# The Kohn anomaly for a spherical Fermi surface

**Student:** The claim is that $\omega(\mathbf q)$ is continuous but can have infinite slope where $|\mathbf q+\mathbf G|=2k_F$. What are you assuming?

**Lecturer:** These premises.

1. A monatomic crystal has $N$ ions of mass $M$ in a volume $V=N\Omega$, at lattice sites $\mathbf R$. Displacements are small, and the electrons follow them adiabatically.
2. The electrons form a free gas at zero temperature, with $E_k=\hbar^2k^2/2m$ and a Fermi sphere of radius $k_F$. Their Coulomb interaction is treated in the random-phase approximation.
3. Each ion acts on the electrons through a local potential with Fourier transform $w_b(k)$, kept to second order. It is smooth for $k>0$ and falls off fast enough that the lattice sums below, and their first derivatives, converge uniformly away from singular points.
4. The branch has $\omega>0$, $\mathbf q$ is not a reciprocal-lattice vector, and the branch is nondegenerate or has a polarisation $\mathbf e$ fixed by symmetry.

My sign convention is that a static potential energy $W_k$ induces the electron number density $n_k=\chi(k)W_k$. Electrons collect where their energy is low, so $\chi$ is negative.

## The bare response

**Student:** Start with electrons that don't interact. Where would a singularity come from?

**Lecturer:** First-order perturbation theory, with a factor 2 for spin, gives

$$\chi_0(q)=2\,\mathrm P\!\!\int\!\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{E_{\mathbf k}-E_{\mathbf k+\mathbf q}} .$$

In the second term substitute $\mathbf k\to-\mathbf k-\mathbf q$. It becomes equal to the first. Since $E_{\mathbf k}-E_{\mathbf k+\mathbf q}=-(\hbar^2/2m)(q^2+2\mathbf k\cdot\mathbf q)$,

$$\chi_0(q)=-\frac{8m}{\hbar^2}\,\mathrm P\!\!\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{1}{q^2+2\mathbf k\cdot\mathbf q}.$$

Set $x=q/2k_F$, $y=k/k_F$, and let $\mu$ be the cosine between $\mathbf k$ and $\mathbf q$. With the density of states at the Fermi energy, both spins, per volume, $N(0)=mk_F/\pi^2\hbar^2$, this is $\chi_0=-N(0)F(x)$, where

$$F(x)=\frac12\,\mathrm P\!\!\int_0^1\!dy\int_{-1}^1\!d\mu\,\frac{y^2}{x^2+xy\mu}
=\frac1{2x}\int_0^1 y\ln\left|\frac{x+y}{x-y}\right|dy .$$

An antiderivative of the last integrand is $\tfrac12(y^2-x^2)\ln|(x+y)/(x-y)|+xy$. It is continuous at $y=x$, so we may insert the limits:

$$F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right| .$$

**Student:** At $x=1$ the logarithm blows up, but its prefactor vanishes. That looks harmless.

**Lecturer:** It is harmless for the value, not for the slope. Split the logarithm and use $(1+x)/4x=\tfrac12-(x-1)/4x$:

$$F(x)=\underbrace{\frac12+\frac{1-x^2}{4x}\ln(1+x)}_{\text{smooth}}+\frac{x-1}{2}\ln|x-1|-\frac{(x-1)^2}{4x}\ln|x-1| .$$

The last term and its first derivative both tend to zero at $x=1$. The middle term tends to zero, but its derivative, $\tfrac12\ln|x-1|+\tfrac12$, diverges. Hence

$$\chi_0^{\rm sing}=-\frac{N(0)}2\,(x-1)\ln|x-1| .$$

**Student:** I could define the response as positive and get the opposite sign.

**Lecturer:** Then the energy formula would change sign too, and the phonon result would stay put. With my convention, $\chi_0$ rises towards zero with infinite slope as $x$ passes 1.

## Screening

**Student:** Now switch on the Coulomb interaction. The screening contains $\chi_0$ as well, so the singularity might cancel.

**Lecturer:** Let's see. With elementary charge $e_0$ and $v(k)=e_0^2/\varepsilon_0k^2$, the electrons respond to the total potential:

$$n_k=\chi_0\,(W_k+v\,n_k)\quad\Rightarrow\quad \chi=\frac{\chi_0}{\epsilon},\qquad \epsilon=1-v\chi_0 .$$

The total potential is $W_k/\epsilon$, so one ion has the screened potential $w(k)=w_b(k)/\epsilon(k)$. Because $\chi_0<0$, we have $\epsilon>1$, and no denominator vanishes. At fixed $v$,

$$\frac{\partial\chi}{\partial\chi_0}=\frac{1}{(1-v\chi_0)^2}=\frac1{\epsilon^2}.$$

The combination we shall need is $\Phi(k)=w_b(k)^2\chi(k)$. It is a smooth function of $k$ and $\chi_0$, so the chain rule gives its diverging slope:

$$\frac{d\Phi}{dx}=\frac{w_b^2}{\epsilon^2}\frac{d\chi_0}{dx}+O(1)=-\frac{N(0)}2\,w(2k_F)^2\ln|x-1|+O(1).$$

Screening reduces the singularity by $1/\epsilon^2$ but doesn't cancel it. That is how the square of the *screened* potential arises.

## From response to frequency

**Student:** A singular response function isn't yet a singular phonon. How does $\Phi$ get into $\omega$?

**Lecturer:** Through the energy. The ions' total potential is $W_k=w_b(k)\rho_k$, with $\rho_k=\sum_{\mathbf R}e^{-i\mathbf k\cdot(\mathbf R+\mathbf u_{\mathbf R})}$. Turn this potential on as $\lambda W$, with $\lambda$ from 0 to 1. The induced density grows in proportion to $\lambda$, which gives a factor $\tfrac12$:

$$E_2=\frac1{2V}\sum_{\mathbf k\neq0}\Phi(k)\,|\rho_k|^2 .$$

The first-order energy contains $\rho_0=N$, which doesn't depend on the displacements.

Take a standing wave $\mathbf u_{\mathbf R}=a\,\mathbf e\cos(\mathbf q\cdot\mathbf R)$ with $2\mathbf q$ not a reciprocal-lattice vector. Expand $|\rho_k|^2$ to order $a^2$:

- For $\mathbf k=\pm\mathbf q+\mathbf G$, the undisplaced sum vanishes and the linear term has magnitude $a|\mathbf k\cdot\mathbf e|N/2$. The coefficient of $a^2$ is $N^2(\mathbf k\cdot\mathbf e)^2/4$.
- For $\mathbf k=\mathbf G$, the undisplaced sum is $N$ and the second-order term of $\rho_k$ is $-a^2(\mathbf k\cdot\mathbf e)^2N/4$. The coefficient is $-N^2(\mathbf k\cdot\mathbf e)^2/2$.
- For every other $\mathbf k$ the coefficient is zero.

The two signs of $\mathbf q$ contribute equally, because $\mathbf G$ and $-\mathbf G$ both occur in the sum. Equate the total potential energy to $\tfrac12M\omega^2\sum_{\mathbf R}u_{\mathbf R}^2=\tfrac14NM\omega^2a^2$:

$$M\omega^2=\mathbf e\cdot C(\mathbf q)\cdot\mathbf e+\frac1\Omega\sum_{\mathbf G}\Big\{[\mathbf e\cdot(\mathbf q+\mathbf G)]^2\,\Phi(|\mathbf q+\mathbf G|)-[\mathbf e\cdot\mathbf G]^2\,\Phi(G)\Big\},$$

where the $\mathbf G=0$ part of the second term is omitted. The matrix $C$ comes from the Coulomb forces between the ions in a neutralising background. By Ewald's summation it is smooth where $\mathbf q$ is not a reciprocal-lattice vector.

**Student:** So the second term in the braces can't produce the singularity, since its $\Phi(G)$ doesn't depend on $\mathbf q$.

**Lecturer:** Right. The singular points come from the first. Let the path $\mathbf q(s)=\mathbf q_0+s\mathbf t$, with unit vector $\mathbf t$, reach such a point at $s=0$. Let $\mathbf K$ run over the vectors $\mathbf q_0+\mathbf G$ of length $2k_F$, with unit vectors $\hat{\mathbf K}$. Assume $\mathbf t\cdot\hat{\mathbf K}\neq0$, so the path crosses each sphere rather than grazing it. Then $x=|\mathbf q+\mathbf G|/2k_F$ has

$$\frac{dx}{ds}=\frac{\mathbf t\cdot\hat{\mathbf K}}{2k_F}+O(s),\qquad \ln|x-1|=\ln\frac{|s|}{2k_F}+O(1).$$

**Student:** But $\mathbf e$ may turn along the path. Don't you have to differentiate it?

**Lecturer:** No. For $s\neq0$ near the crossing, the Hellmann–Feynman theorem gives the derivative of the eigenvalue $M\omega^2$ from the derivative of the dynamical matrix, with $\mathbf e$ held fixed. A symmetry-fixed $\mathbf e$ doesn't turn at all. Differentiating the prefactor $[\mathbf e\cdot(\mathbf q+\mathbf G)]^2$ gives bounded terms. What remains is

$$2M\omega\frac{d\omega}{ds}=-\frac{N(0)}{2\Omega}\,w(2k_F)^2\sum_{\mathbf K}[\mathbf e\cdot\mathbf K]^2\,\frac{\mathbf t\cdot\hat{\mathbf K}}{2k_F}\,\ln\frac{|s|}{2k_F}+O(1).$$

Use $[\mathbf e\cdot\mathbf K]^2=4k_F^2(\mathbf e\cdot\hat{\mathbf K})^2$ and divide:

$$\boxed{\frac{d\omega}{ds}=-\frac{N(0)\,k_F\,w(2k_F)^2}{2M\Omega\,\omega}\,S\,\ln\frac{|s|}{2k_F}+O(1),\qquad S=\sum_{\mathbf K}(\mathbf e\cdot\hat{\mathbf K})^2(\mathbf t\cdot\hat{\mathbf K})}$$

The frequency itself is continuous, since $(x-1)\ln|x-1|\to0$. Its slope diverges logarithmically if $w(2k_F)\neq0$ and $S\neq0$.

**Student:** Is it a cusp, then?

**Lecturer:** No. The logarithm depends on $|s|$, so the slope tends to the same signed infinity from both sides, which makes a vertical tangent. Since $-\ln(|s|/2k_F)\to+\infty$, the slope goes to $+\infty$ for $S>0$ and to $-\infty$ for $S<0$. With a single $\mathbf K$, leaving the sphere gives the first case and entering it gives the second.

## Positions in an aluminium model

**Student:** Show me where this happens in aluminium. You'll need the lattice constant.

**Lecturer:** Not for positions in reduced units. Take an fcc model of aluminium with an assumed 3 free electrons per atom. The cubic cell of edge $a_c$ holds four atoms, so filling the Fermi sphere requires

$$\frac{k_F^3}{3\pi^2}=\frac{4Z}{a_c^3}\quad\Rightarrow\quad \kappa\equiv\frac{2k_F}{2\pi/a_c}=\frac{(12\pi^2Z)^{1/3}}{\pi}=2.255.$$

The edge $a_c$ has dropped out. Let $\mathbf q=(2\pi/a_c)(\zeta,0,0)$ with $0<\zeta<1$, and $\mathbf G=(2\pi/a_c)(h,k,l)$ with $h,k,l$ all even or all odd. The condition becomes

$$(\zeta+h)^2+k^2+l^2=\kappa^2=5.083.$$

Hence $k^2+l^2$ can be 0, 2 or 4, because the next possible value, 8, exceeds $\kappa^2$.

**Student:** How do you know you haven't missed a solution?

**Lecturer:** For each value of $k^2+l^2$, put $p=\sqrt{\kappa^2-k^2-l^2}$. The solutions are $\zeta=-h\pm p$, with $h$ running in steps of 2. This set is symmetric about zero and has period 2, so it folds to one point between 0 and 1. The three points are

$$\zeta_1=\kappa-2,\qquad \zeta_2=\sqrt{\kappa^2-2}-1,\qquad \zeta_3=2-\sqrt{\kappa^2-4}.$$

For the path direction $\mathbf t=[100]$, take $\mathbf e=[100]$ for the longitudinal branch and $\mathbf e=[010]$ for a transverse one. Cubic symmetry permits both choices.

| $\zeta$ | $(h,k,l)$ | $S$, longitudinal | $S$, transverse |
|---|---|---|---|
| 0.255 | $(2,0,0)$ | 1.00 | 0 |
| 0.756 | $(1,\pm1,\pm1)$ | 1.89 | 0.613 |
| 0.959 | $(-2,\pm2,0),\ (-2,0,\pm2)$ | −0.393 | −0.726 |

**Student:** The transverse branch has no anomaly at the first point, although $|\mathbf q+\mathbf G|=2k_F$ there.

**Lecturer:** Its polarisation is perpendicular to $\mathbf K$, so $\mathbf e\cdot\mathbf K=0$. At the other two points both polarisations couple. For $w(2k_F)\neq0$, the model's longitudinal slope goes to $+\infty$ at $\zeta_1$ and $\zeta_2$ and to $-\infty$ at $\zeta_3$. Its transverse slope goes to $+\infty$ at $\zeta_2$ and to $-\infty$ at $\zeta_3$.

Two curves rise through the horizontal line at $\kappa$, at $\zeta_1$ and $\zeta_2$, and the third falls through it at $\zeta_3$. They show the length $|\mathbf q+\mathbf G|$ along $[100]$ for the vectors $(h,k,l)$ in the table, with the line drawn for 3 free electrons per atom. A rising curve leaves the sphere of radius $2k_F$ and a falling one enters it, which fixes the sign of $S$ wherever the polarisation couples.

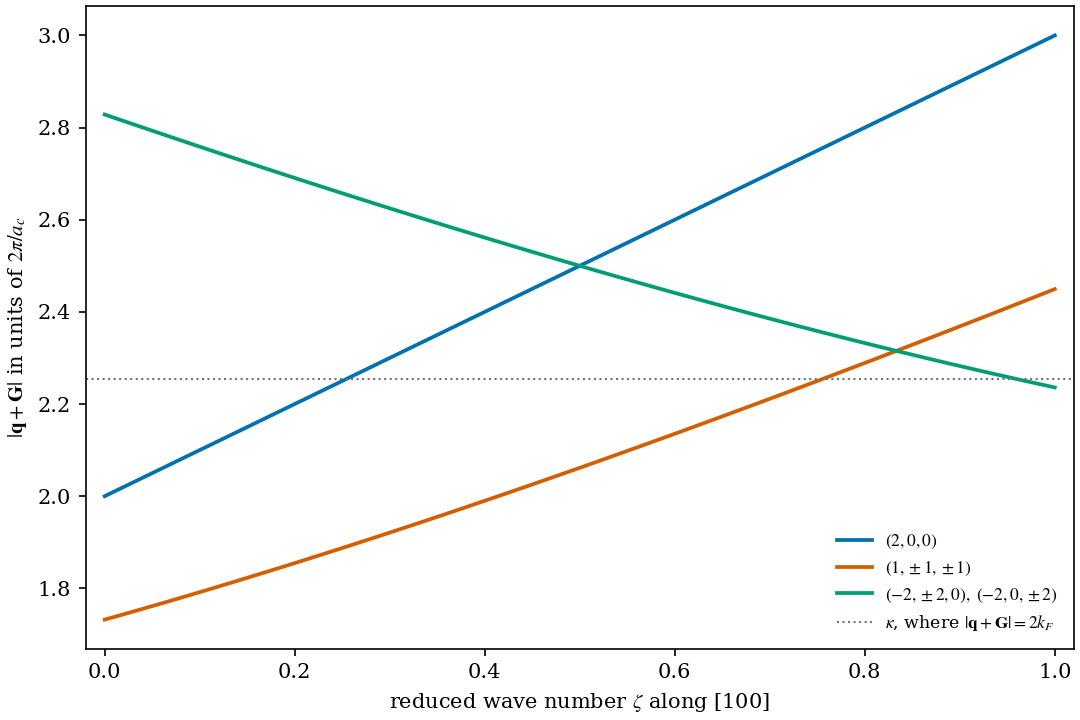

